# An oxide layer on its way from m to t

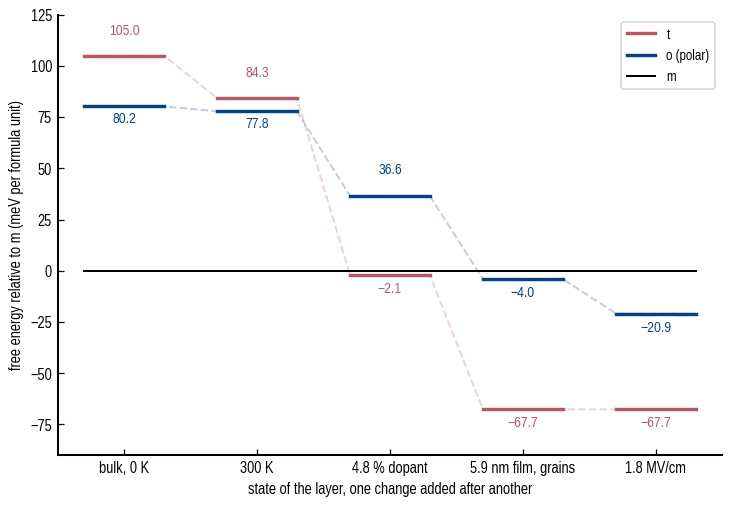

The layer is a model oxide with three competing phases: monoclinic m, tetragonal t and polar orthorhombic o. Its free energies are sums of independent terms, with m as zero at every stage.

**1. Where does the layer first leave m at equilibrium, and could heat alone have done it?**

It leaves at the stage where a coloured bar first lies below the black line. Heat could do it too, but only far above room temperature. The first 300 K lower t by 20.7 meV, or 0.069 meV/K. At that constant rate, the initial 105 meV is used up near 1520 K.

**2. How much dopant is needed at 300 K to bring t below o?**

Doping to 4.8 % lowers t by 86.4 meV and o by 41.2 meV, so t gains on o by 9.4 meV per percent. Divide the red–blue gap at 300 K by this rate: about 0.7 % is enough, if both shifts are linear in content.

**3. Suppose the same film were undoped. Could making it thinner still turn it polar without a field?**

No. Surfaces and grain boundaries lower t by 65.6 meV and o by 40.6 meV. Taken from the 300 K levels, these shifts leave t at 18.7 and o at 37.2 meV, so the undoped film stays m. To reach zero, t needs 84.3/65.6 ≈ 1.3 times the present interface area per volume, and o needs 77.8/40.6 ≈ 1.9 times. Thinning therefore brings in t first, and further thinning widens its lead.

**4. What field would make o the equilibrium phase of the doped film?**

In the last step only the blue bar moves, because the model couples the field to a fixed, aligned polarization. The shift is 16.9 meV at 1.8 MV/cm and grows linearly. Closing the zero-field gap between o and t takes

$$E \approx 1.8 \times \frac{63.7}{16.9} \approx 6.8\ \text{MV/cm}.$$

This is a condition on equilibrium; the switching field also depends on the barrier between t and o, which these levels do not contain.

Run time: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
